POOLED SPACE VARIANCE WITH PITCH WALK: A FOUR-SITE MODEL

1. Premises and conventions

Model: word-line spaces near a wafer edge, made by spacer-defined double patterning. Spacers become lines. Mandrels repeat with fixed pitch P.

A site is a small periodic array. Within it, all mandrels have width m and all spacers have thickness s. From site to site, m and s vary independently:

mean of m = μ, variance Vm
mean of s = s₀, variance Vs

Each mandrel period contains two lines and two spaces:

core space (mandrel removed): C = m
gap space (between facing spacers): G = P − m − 2s

The mean spacer is on target, so s₀ is also the target thickness. The target space is X = P/2 − s₀. Pitch walk is the mean difference

D = ⟨C⟩ − ⟨G⟩ = 2μ − P + 2s₀ = 2(μ − X).

Pooling gives core and gap spaces equal weight. Variances are population variances: divide by the number of spaces, not by that number minus one.

2. General statement

The common mean is (⟨C⟩ + ⟨G⟩)/2 = P/2 − s₀ = X. The two class means lie at X + D/2 and X − D/2.

Within the classes:

Var C = Vm
Var G = Vm + 4Vs

The factor 4 arises because both spacers beside a gap share one thickness deviation, which enters G twice.

Pooled variance = mean of the class variances + variance of the class means:

V = ½(Vm + Vm + 4Vs) + D²/4 = Vm + 2Vs + D²/4.

3. Smallest model

A varying m needs at least two values, and so does a varying s. Independence gives every combination a nonzero probability. Hence at least four kinds of site are needed. Take exactly four, equally likely:

m = μ + εa, s = s₀ + ηb, with ε = ±1 and η = ±1.

Then Vm = a² and Vs = b². Measured from X, the spaces are

C − X = D/2 + εa
G − X = −(D/2 + εa + 2ηb).

Square and average over the four sign pairs. Terms linear in ε or η cancel, and so does the term in εη:

⟨(C − X)²⟩ = D²/4 + a²
⟨(G − X)²⟩ = D²/4 + a² + 4b².

Half their sum is

V = a² + 2b² + D²/4,

which is the general statement with Vm = a² and Vs = b².

4. Numbers

Given: spacer sigma b = 0.8 nm.
Assumed: P = 80 nm, s₀ = 20 nm, μ = 21 nm, mandrel sigma a = 1.2 nm.

Then X = 20.0 nm and D = 2.0 nm. The eight spaces, in nm:

ε = +1, η = +1: C = 22.2, G = 16.2
ε = +1, η = −1: C = 22.2, G = 19.4
ε = −1, η = +1: C = 19.8, G = 18.6
ε = −1, η = −1: C = 19.8, G = 21.8

Direct count: the mean squared deviation of these eight values from their common mean is 3.72 nm².

Formula, term by term:

Vm = 1.44 nm²
2Vs = 1.28 nm²
D²/4 = 1.00 nm²
V = 3.72 nm²

The two results agree. The pooled sigma is √V = 1.93 nm, and pitch walk supplies 26.9 % of the variance.

The walk term equals the random terms when D = 2√(Vm + 2Vs) = 3.30 nm. The model's D is smaller, so its random terms dominate.

Equating the walk term with the random terms means finding where their two curves cross, plotted here against D together with their sum V, for fixed a = 1.2 nm and b = 0.8 nm. The model's D lies to the left of the crossing, where the walk term is still below the constant random terms. To the right of it, the walk term is the larger part of V.

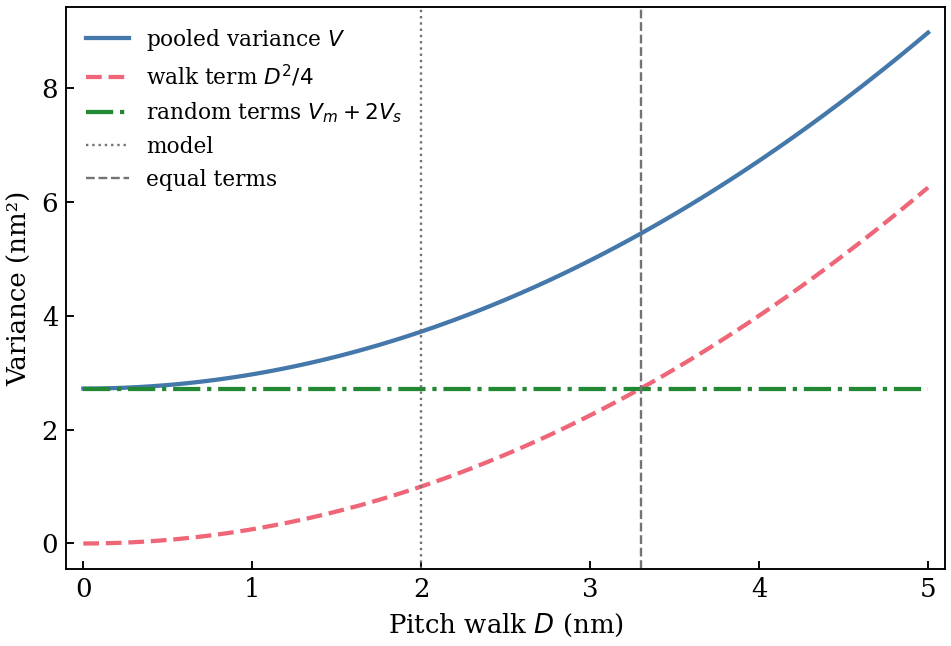

5. Second route: split by site

The mean space of one site is (C + G)/2 = P/2 − s. The mandrel width has dropped out, so the variance between sites is Vs.

Inside a site, each space lies |C − G|/2 from the site mean. Since C − G = 2m − P + 2s has mean D and variance 4Vm + 4Vs, the average variance inside sites is

⟨(C − G)²⟩/4 = D²/4 + Vm + Vs.

The sum is again Vm + 2Vs + D²/4. A mandrel error therefore moves space from one class to the other, while a spacer error changes only the gap space and with it the site mean.

6. What the premises do

Shared spacer deviation. Suppose instead that the two spacers beside a gap vary independently, each with variance Vs. Then Var G = Vm + 2Vs, and the pooled variance becomes Vm + Vs + D²/4. For the numbers above this is 3.08 nm². The coefficient of Vs thus records how the spacers are correlated.

Spacer on target. Let the mean spacer exceed its target by e. The common mean then lies e below the target space. The variance about the common mean keeps its form, with D taken from the actual class means. The mean squared error about the target space is larger by e²:

Vm + 2Vs + D²/4 + e².

With e = 0, variance about the common mean and mean squared error about the target coincide.